# Appendix: The intermediate Hamiltonian in a three-level model

## A.1 General statement

Let $H=H_0+V$ be Hermitian, with $H_0$ diagonal in a finite orthonormal basis of determinants. The order of a term is its degree in $V$. The basis is divided into a main space (projector $P_{\rm m}$, dimension $m$), an intermediate space ($P_{\rm i}$) and an outer space ($Q$), and the model space is $P=P_{\rm m}+P_{\rm i}$. All main determinants have the zeroth-order energy $E_0$, and no other determinant has this energy. The indices $i,j$ run over the model space, $n$ over the main space and $\alpha$ over the outer space; $E_j$ and $E_\alpha$ are zeroth-order energies.

Suppose that the $m$ eigenvectors $\psi$ that emerge from the main space as $V$ is switched on have linearly independent projections on it. The wave operator $\Omega=\Omega P_{\rm m}$, defined by $\Omega\psi=\psi$ for these vectors, obeys the Bloch equation

$$(E_0-H_0)\,\Omega=V\Omega-\Omega V\Omega .\tag{A1}$$

Introduce a second operator $R=P+QRP$, acting on the whole model space, and define

$$H_{\rm int}=PHR,\qquad R\,\Omega=\Omega .\tag{A2}$$

If $H\psi=E\psi$ for one of the $m$ vectors, then $H_{\rm int}P\psi=PH\psi=EP\psi$. Thus $H_{\rm int}$ reproduces $m$ eigenvalues of $H$ and the model-space projections of their eigenvectors. The condition $R\Omega=\Omega$ fixes $R$ on $m$ vectors and leaves it free on the rest of the model space. The intermediate Hamiltonian of Malrieu, Durand and Daudey follows from the choice

$$(E_0-H_0)\,QR=QVR-Q\Omega VR .\tag{A3}$$

To verify the condition, multiply (A3) by $\Omega$ on the right and subtract the outer projection of (A1). The difference $Z=R\Omega-\Omega$ lies in the outer space and satisfies $(E_0-H_0)Z=Q(1-\Omega)VZ$. The right side is one order higher than the left, so $Z$ vanishes order by order.

With $G=Q/(E_0-H_0)$, the first-order terms are $Q\Omega^{(1)}=GVP_{\rm m}$ and $R^{(1)}=GVP$. Equation (A3) then gives $R^{(2)}=GVGVP-G^2VP_{\rm m}VP$. Since $H_{\rm int}=PHP+PVQR$,

$$H^{(2)}_{ij}=\sum_\alpha\frac{V_{i\alpha}V_{\alpha j}}{E_0-E_\alpha},\tag{A4}$$

$$H^{(3)}_{ij}=\sum_{\alpha,\alpha'}\frac{V_{i\alpha}V_{\alpha\alpha'}V_{\alpha' j}}{(E_0-E_\alpha)(E_0-E_{\alpha'})}-\sum_{\alpha,n}\frac{V_{i\alpha}V_{\alpha n}V_{nj}}{(E_0-E_\alpha)^2}.\tag{A5}$$

The last sum is the folded term, and its index $n$ is restricted to the main space. The iteration of (A1) and (A3) inverts no operator other than $E_0-H_0$. Every denominator is therefore a main–outer or a main–intermediate energy difference, and no intermediate–outer difference occurs at any order.

An effective Hamiltonian $H_{\rm B}=PHW$ that reproduces as many roots as $P$ has dimensions is built instead from the generalised Bloch equation $[W,H_0]=VW-WVW$, with $W=P+QWP$. Its first-order solution is $W^{(1)}_{\alpha j}=V_{\alpha j}/(E_j-E_\alpha)$, so that

$$H^{(2)}_{{\rm B},ij}=\sum_\alpha\frac{V_{i\alpha}V_{\alpha j}}{E_j-E_\alpha}.\tag{A6}$$

Here each intermediate column $j$ contains intermediate–outer denominators.

## A.2 The model

Consider a model of a defect pair in a semiconductor, with two electrons, two equivalent orbitals $a$ and $b$ on the two centres, and a third orbital $c$ placed symmetrically between them. The orbitals are real and orthonormal, and $|p\bar q|$ denotes the determinant with spin up in $p$ and spin down in $q$. By assumption the Hilbert space is spanned by five determinants:

- the neutral determinants $|a\bar b|$ and $|b\bar a|$, with energy $E_0=0$, form the main space ($m=2$);
- the ionic determinants $|a\bar a|$ and $|b\bar b|$, with energy $U>0$, form the intermediate space;
- the determinant $|c\bar c|$, with energy $D>0$, forms the outer space.

The perturbation has the real element $t$ between each neutral and each ionic determinant, $g$ between each neutral determinant and $|c\bar c|$, and $g'$ between each ionic determinant and $|c\bar c|$. All its other elements are zero.

The triplet $(|a\bar b|-|b\bar a|)/\sqrt2$ and the odd ionic state $(|a\bar a|-|b\bar b|)/\sqrt2$ are annihilated by $V$ and keep the energies $0$ and $U$. The triplet supplies one of the two main roots. The remaining states are the even singlets

$$N=\frac{|a\bar b|+|b\bar a|}{\sqrt2},\qquad I=\frac{|a\bar a|+|b\bar b|}{\sqrt2},\qquad X=|c\bar c| .$$

In this basis, with $\tau=2t$, $v=\sqrt2\,g$ and $w=\sqrt2\,g'$,

$$H=\begin{pmatrix}0&\tau&v\\ \tau&U&w\\ v&w&D\end{pmatrix}.\tag{A7}$$

This block has one state of each class, which is the least needed to distinguish (A4) from (A6). We assume

$$2\beta+|w|<\Gamma,\qquad \beta=\sqrt{\tau^2+v^2},\qquad \Gamma=\min(U,D).\tag{A8}$$

The premise places no lower limit on $|D-U|$, so the outer state may cross the ionic one.

## A.3 Solution in closed form

The characteristic polynomial of (A7) is

$$\chi(\varepsilon)=\varepsilon^3-(U+D)\varepsilon^2+(UD-\tau^2-v^2-w^2)\varepsilon+\tau^2D+v^2U-2\tau vw .$$

Its roots, in ascending order for $\ell=1,2,3$, are

$$\varepsilon_\ell=s+2\rho\cos\!\left(\varphi+\frac{2\pi\ell}{3}\right),\tag{A9}$$

where

$$s=\frac{U+D}{3},\qquad \rho=\sqrt{\frac{U^2-UD+D^2}{9}+\frac{\tau^2+v^2+w^2}{3}},\qquad \varphi=\frac13\arccos\frac{-\chi(s)}{2\rho^3}.$$

Write $E=\varepsilon_1$. Since $H_{NN}=0$, the variational principle gives $E\le0$, and the triplet lies above the lowest singlet by $J=-E\ge0$.

Normalise the eigenvector as $\Omega N=N+xI+yX$. The three rows of the eigenvalue equation read

$$E=\tau x+vy,\qquad \tau+Ux+wy=Ex,\qquad v+wx+Dy=Ey .\tag{A10}$$

The last two give

$$x=\frac{vw-\tau(D-E)}{\Delta},\qquad y=\frac{\tau w-v(U-E)}{\Delta},\qquad \Delta=(U-E)(D-E)-w^2 .\tag{A11}$$

The determinant $\Delta$ is positive because $E\le0$ and $|w|<\Gamma$.

The operator $R$ has two unknown amplitudes, defined by $RN=N+r_NX$ and $RI=I+r_IX$. The two columns of (A3) are

$$-Dr_N=v-y\,v\,r_N,\qquad -Dr_I=w-y\,(\tau+v\,r_I).$$

With $d=D-vy$, which is shown in section A.5 to be nonzero, their solution is

$$r_N=-\frac{v}{d},\qquad r_I=-\frac{w-\tau y}{d}.\tag{A12}$$

The intermediate Hamiltonian in the basis $(N,I)$ is therefore, to all orders,

$$H_{\rm int}=\begin{pmatrix}-\dfrac{v^2}{d}&\tau-\dfrac{v(w-\tau y)}{d}\\[2ex] \tau-\dfrac{vw}{d}&U-\dfrac{w(w-\tau y)}{d}\end{pmatrix}.\tag{A13}$$

Eliminating $E$ between the first and third equations of (A10) gives $v+wx-\tau xy=-yd$. This is $r_N+r_Ix=y$, the condition $R\Omega=\Omega$. It follows that

$$H_{\rm int}\begin{pmatrix}1\\x\end{pmatrix}=\begin{pmatrix}\tau x+vy\\ \tau+Ux+wy\end{pmatrix}=E\begin{pmatrix}1\\x\end{pmatrix}.$$

The main root and the ratio of ionic to neutral amplitude are those of the full problem. The second root is $E'=\operatorname{tr}H_{\rm int}-E$, and (A2) does not require it to be an eigenvalue of $H$.

## A.4 Comparison with the general expansion

The energy $E$ is of second order, so (A11) gives $y=-v/D+\tau w/(UD)$ through second order. Insert this in (A13), and let $u=(v,w)^{\mathsf T}$ be the column of couplings to the outer state. The sum through second order, marked by a square bracket, is

$$H^{[2]}=PHP-\frac{uu^{\mathsf T}}{D}=\begin{pmatrix}-v^2/D&\tau-vw/D\\ \tau-vw/D&U-w^2/D\end{pmatrix}.\tag{A14}$$

This is (A4) with $E_0-E_\alpha=-D$ in all four elements, including the ionic diagonal element. The next two terms are

$$H^{(3)}=-\frac{v\tau}{D^2}\begin{pmatrix}0&v\\0&w\end{pmatrix},\qquad H^{(4)}=u\begin{pmatrix}\dfrac{v^3}{D^3}&\ \dfrac{wv^2}{D^3}+\dfrac{w\tau^2}{UD^2}\end{pmatrix}.\tag{A15}$$

In (A5) the first sum vanishes because $V_{XX}=0$, and the folded sum reduces to $-V_{iX}V_{XN}V_{Nj}/D^2$. With $V_{NN}=0$ and $V_{NI}=\tau$, this equals $H^{(3)}$ in (A15). The third-order term is non-Hermitian when $v\tau\ne0$. At fourth order the main–intermediate gap $U$ enters as a denominator through the amplitude $y$ of $\Omega$.

For $D\ne U$, the two-root expression (A6) gives instead

$$H_{\rm B}^{[2]}=\begin{pmatrix}-v^2/D&\tau+vw/(U-D)\\ \tau-vw/D&U+w^2/(U-D)\end{pmatrix}.\tag{A16}$$

The neutral columns of (A14) and (A16) agree. For $w\ne0$ the ionic column of (A16) has a pole at $D=U$, where the outer state becomes an intruder.

## A.5 Convergence and error bound

Replace $V$ by $\lambda V$ with complex $\lambda$. With $z=(x,y)^{\mathsf T}$ and $f=(\tau,v)^{\mathsf T}$, the equations (A10) take the fixed-point form

$$z=-\lambda\begin{pmatrix}1/U&0\\0&1/D\end{pmatrix}\left[f+w\begin{pmatrix}0&1\\1&0\end{pmatrix}z-(f^{\mathsf T}z)\,z\right].$$

On the complex ball $\|z\|\le1$, both the norm of the right side and its Lipschitz constant are at most $|\lambda|(2\beta+|w|)/\Gamma$. The map is therefore a contraction of the ball for

$$|\lambda|<\lambda_{\rm c}=\frac{\Gamma}{2\beta+|w|}.\tag{A17}$$

Its iterates, started from $z=0$, are polynomials in $\lambda$ and converge uniformly on each smaller closed disc, so the fixed point is analytic. Moreover $|\lambda vy|\le|\lambda|\beta<D/2$, so $d=D-\lambda vy$ does not vanish. Hence $H_{\rm int}$ is analytic in the disc (A17). By (A8), $\lambda_{\rm c}>1$, and the series converges at $\lambda=1$, including at $D=U$.

At $\lambda=1$ the fixed point has an energy of modulus $|f^{\mathsf T}z|\le\beta$. Cauchy's interlacing theorem, applied to the $(I,X)$ block, gives $\varepsilon_2\ge\Gamma-|w|>2\beta$. The fixed point thus belongs to the lowest root, and the series sums to (A13).

The case $\tau=v=0$, with $w\ne0$ and $D\ne U$, isolates the intruder. The trace of $H_{\rm B}$ is then that branch of

$$\frac{U+D}{2}\pm\sqrt{\frac{(D-U)^2}{4}+\lambda^2w^2}$$

which tends to $U$ as $\lambda\to0$. Its branch points lie at $|\lambda|=|D-U|/(2|w|)$, so the two-root series diverges at $\lambda=1$ when $|D-U|<2|w|$. In the same case $y=0$ and $H_{\rm int}=\operatorname{diag}(0,\,U-\lambda^2w^2/D)$, a series that ends at second order.

To bound the error of (A14) for general couplings at $\lambda=1$, eliminate $X$ from the eigenvalue equation. This gives the matrix $L=PHP-uu^{\mathsf T}/(D-E)$. The matrix $L-E$ is a Schur complement of the singular, positive semidefinite matrix $H-E$, so $E$ is the lowest eigenvalue of $L$. The difference

$$L-H^{[2]}=\frac{J}{D(D+J)}\,uu^{\mathsf T}$$

is positive semidefinite. If $-J^{[2]}$ denotes the lower eigenvalue of $H^{[2]}$, Weyl's inequalities give

$$J\le J^{[2]}\le J_{\max}=J\left[1+\frac{v^2+w^2}{D(D+J)}\right].\tag{A18}$$

Since $J$ is of second order, the error of $J^{[2]}$ begins no earlier than at fourth order. The bound contains no denominator $D-U$.

## A.6 Numerical values

Take the assumed parameters $U$ = 1.0 eV, $\tau$ = −0.1 eV, $v$ = 0.05 eV and $w$ = 0.2 eV, and the five assumed values $D$ = 0.6, 0.95, 1.0, 1.05 and 2.0 eV. These assumed values carry the outer state through the ionic level. All results below are those of this model. Here $2\beta+|w|$ = 0.424 eV, and (A8) holds for each value of $D$.

The lower root of a $2\times2$ matrix $A$ with real eigenvalues is

$$\tfrac12(A_{11}+A_{22})-\sqrt{\tfrac14(A_{11}-A_{22})^2+A_{12}A_{21}} .$$

Its negative defines $J^{[2]}$ for (A14), $J^{[3]}$ for $H^{[3]}=H^{[2]}+H^{(3)}$, and $J_{\rm B}^{[2]}$ for (A16). The gap $J$ comes from (A9).

| $D$ (eV) | $J$ (meV) | $J^{[2]}$ (meV) | $J^{[3]}$ (meV) | $J_{\max}$ (meV) | $J_{\rm B}^{[2]}$ (meV) |
|---|---|---|---|---|---|
| 0.6 | 18.199 | 18.467 | 18.342 | 20.284 | 12.04 |
| 0.95 | 15.100 | 15.186 | 15.140 | 15.800 | -3.52 |
| 1.0 | 14.835 | 14.911 | 14.871 | 15.457 | undefined |
| 1.05 | 14.597 | 14.664 | 14.628 | 15.152 | 108.79 |
| 2.0 | 12.345 | 12.360 | 12.351 | 12.475 | 13.12 |

In every row $J^{[2]}$ lies within the bounds (A18), and the folded third-order term reduces the error. The two-root result has the wrong sign at $D$ = 0.95 eV, where it places the triplet below the singlet. At $D$ = 1.05 eV it is more than five times too large.

The denominator $U-D$ enters (A16) but neither (A14) nor the bound (A18), and the figure shows the consequence: the relative deviation of each gap from the exact $J$ is plotted against $D-U$ for an outer state above the ionic one, with $U$ = 1.0 eV, $\tau$ = −0.1 eV, $v$ = 0.05 eV and $w$ = 0.2 eV held fixed. As $D$ approaches $U$ from above, the error of the two-root result grows without limit. The errors of $J^{[2]}$ and $J^{[3]}$ level off at 0.51% and 0.24%, well below the 4.2% that (A18) allows for $J^{[2]}$ at the crossing.

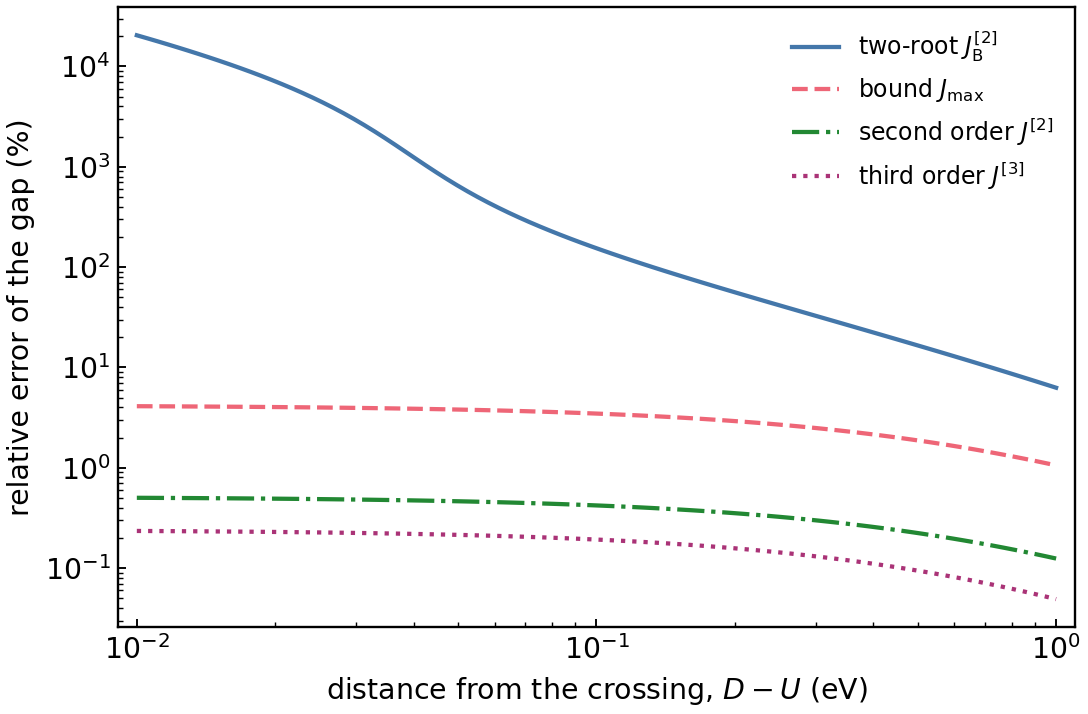

At the crossing $D=U$, the radius of convergence is at least $\lambda_{\rm c}$ = 2.36. The amplitudes are $x$ = 0.1126 and $y$ = −0.07146, and $d$ = 1.0036 eV. The matrix elements, in meV, are:

| Matrix | $NN$ | $NI$ | $IN$ | $II$ |
|---|---|---|---|---|
| $H^{[2]}$ | -2.500 | -110.00 | -110.00 | 960.00 |
| $H^{[3]}$ | -2.500 | -109.75 | -110.00 | 961.00 |
| $H_{\rm int}$ | -2.491 | -109.61 | -109.96 | 961.57 |

The eigenvalues of $H_{\rm int}$ are $E$ = -14.835 meV and $E'$ = 0.974 eV. Those of (A7) are $\varepsilon_1=E$, $\varepsilon_2$ = 0.814 eV and $\varepsilon_3$ = 1.201 eV. The intermediate root $E'$ lies between the two upper levels and coincides with neither, while the main singlet root, and with it the singlet–triplet gap, equals that of the full Hamiltonian.